Optimum trap depth for two-step tunnelling in a depletion barrier

Two-step tunnelling through a depletion barrier is fastest when the electron's capture and emission are equally fast. This condition fixes both the position of the best trap and its energy below the band edge. Because capture and emission share one prefactor, the trap energy can also be inferred from ratios of transfer rates without knowing that prefactor.

Model and conventions

Consider a Ti contact on n-GaN, with the contact normal along the c axis. The nitrogen-vacancy-related states are modelled as one-electron traps at a fixed energy Et below the local conduction-band edge. Let x be the distance from the metal, W the depletion width and Eb the band bending at the applied bias. Electron energy is measured from the conduction-band edge in the bulk.

The premises are a uniform density N of ionised donors, full depletion, no image force and no trap charge in the potential. The band edge is then

E_C(x) = Eb (1 − x/W)², W = √(2εEb/(q²N)).

Electrons tunnel elastically at energy zero. The semiconductor states at this energy are filled and the metal states are empty, so there is no back-transfer. Capture and emission have the same constant prefactor ν, and their exponents follow from the WKB approximation with effective mass m.

The optimum

For capture, the electron tunnels from W to x:

S_c = (2/ħ) ∫ₓᵂ √(2mE_C(y)) dy = (Eb/E00)(1 − x/W)², E00 = (qħ/2)√(N/(mε)).

The whole barrier has the exponent Eb/E00, so emission to the metal has S_e = Eb/E00 − S_c.

An elastic step requires the trap level to lie at energy zero, hence E_C(x) = Et and (1 − x/W)² = Et/Eb. The two rates become

k_c = ν exp(−Et/E00), k_e = ν exp(−(Eb − Et)/E00).

In the steady state the trap occupancy f satisfies k_c(1 − f) = k_e f. The two-step rate is therefore

k = k_c k_e/(k_c + k_e) = ν/[exp(S_c) + exp(S_e)].

The sum S_c + S_e is fixed, so the denominator is at least 2 exp(Eb/(2E00)), with equality at S_c = S_e. The optimum is

Et = Eb/2, x = W(1 − 1/√2), k_max = (ν/2) exp(−Eb/(2E00)).

The exponent is half that of direct tunnelling.

The inverse problem

The following values are made up for this exercise, in the form that a transfer-rate calculation for the contact would return, and rounded. They refer to the resonant trap at each of two band bendings.

Band bending E1 = 0.50 eV: k_c = 4.5 × 10¹⁰ s⁻¹, k_e1 = 1.1 × 10¹⁰ s⁻¹
Band bending E2 = 0.70 eV: k_e2 = 7.6 × 10⁷ s⁻¹

Each rate has a relative standard error r = 10 %, and each band bending a standard error u = 5 meV. These errors include rounding and are independent. Find E00, Et and N.

Solution

Define L = ln(k_e1/k_e2) and M = ln(k_e1/k_c). Dividing the rate expressions removes ν:

L = (E2 − E1)/E00, M = (2Et − E1)/E00.

Hence

E00 = (E2 − E1)/L = 40.2 meV,
Et = (E1 + E00 M)/2 = 0.222 eV.

The donor density needs two more inputs: an assumed effective mass m = 0.2 mₑ, and the static dielectric constant parallel to c, 10.4 (compiled value, Ioffe Institute, 300 K). Inverting the definition of E00 gives

N = 4mεE00²/(q²ħ²) = 9.8 × 10¹⁸ cm⁻³.

This density is the model's result and rests on the assumed mass.

How the errors carry through

To first order, a relative error in a rate is an absolute error in its logarithm. Both L and E2 − E1 contain two independent errors, so

σ(E00)/E00 = √(2r²/L² + 2u²/(E2 − E1)²).

This gives σ(E00) = 1.8 meV. Since N ∝ E00² at fixed m and ε, its relative error is twice as large, 9.1 %.

The errors of E00 and M are correlated through k_e1. Et must therefore be differentiated with respect to the original data. With κ = M/L, the derivatives are

∂Et/∂E1 = (1 − κ)/2, ∂Et/∂E2 = κ/2,
∂Et/∂ln k_e1 = E00(1 − κ)/2, ∂Et/∂ln k_e2 = E00κ/2, ∂Et/∂ln k_c = −E00/2.

Adding the squared contributions gives

σ(Et) = ½ √{u²[(1 − κ)² + κ²] + r²E00²[1 + (1 − κ)² + κ²]} = 0.005 eV.

What the result says about the contact

At E1 capture is faster than emission, so Et lies below E1/2 and the resonant trap sits on the bulk side of the optimum. With the central values, W = 7.68 nm, the resonant trap is 2.57 nm from the metal, and the optimum is at 2.25 nm.

How does the two-step rate at E1 depend on the energy of the resonant trap? The plot shows k_c, k_e and k in units of ν, with the band bending fixed at 0.50 eV and E00 at 40.2 meV. The two-step rate peaks where capture and emission cross, at Et = E1/2, and the inferred trap energy lies just below this peak, where emission is the slower step.

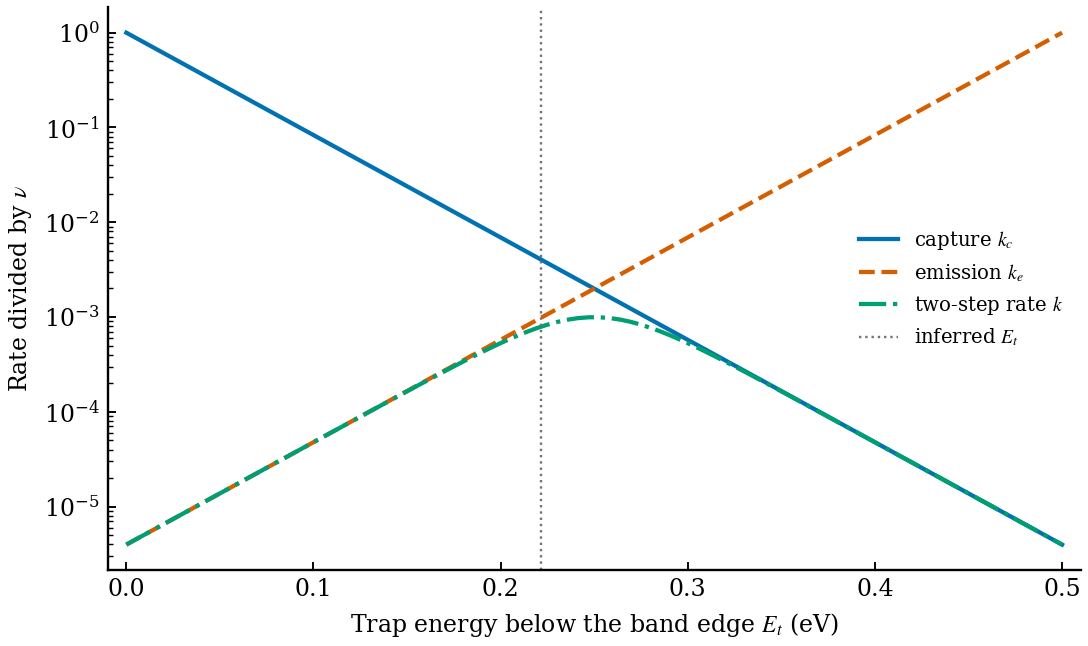

The penalty follows from the rates alone. Since k_c k_e = ν² exp(−Eb/E00), the optimum rate is k_max = ½√(k_c k_e), and

k/k_max = 2√(k_c k_e)/(k_c + k_e) = 1/cosh(M/2).

At E1 this ratio is 0.79. Its relative error is r |tanh(M/2)|/√2, because σ(M) = √2 r; the absolute error is 0.03. The inferred trap energy Et equals the optimum energy Eb/2 at a band bending of 2Et = 0.443 eV, with a standard error of 0.009 eV.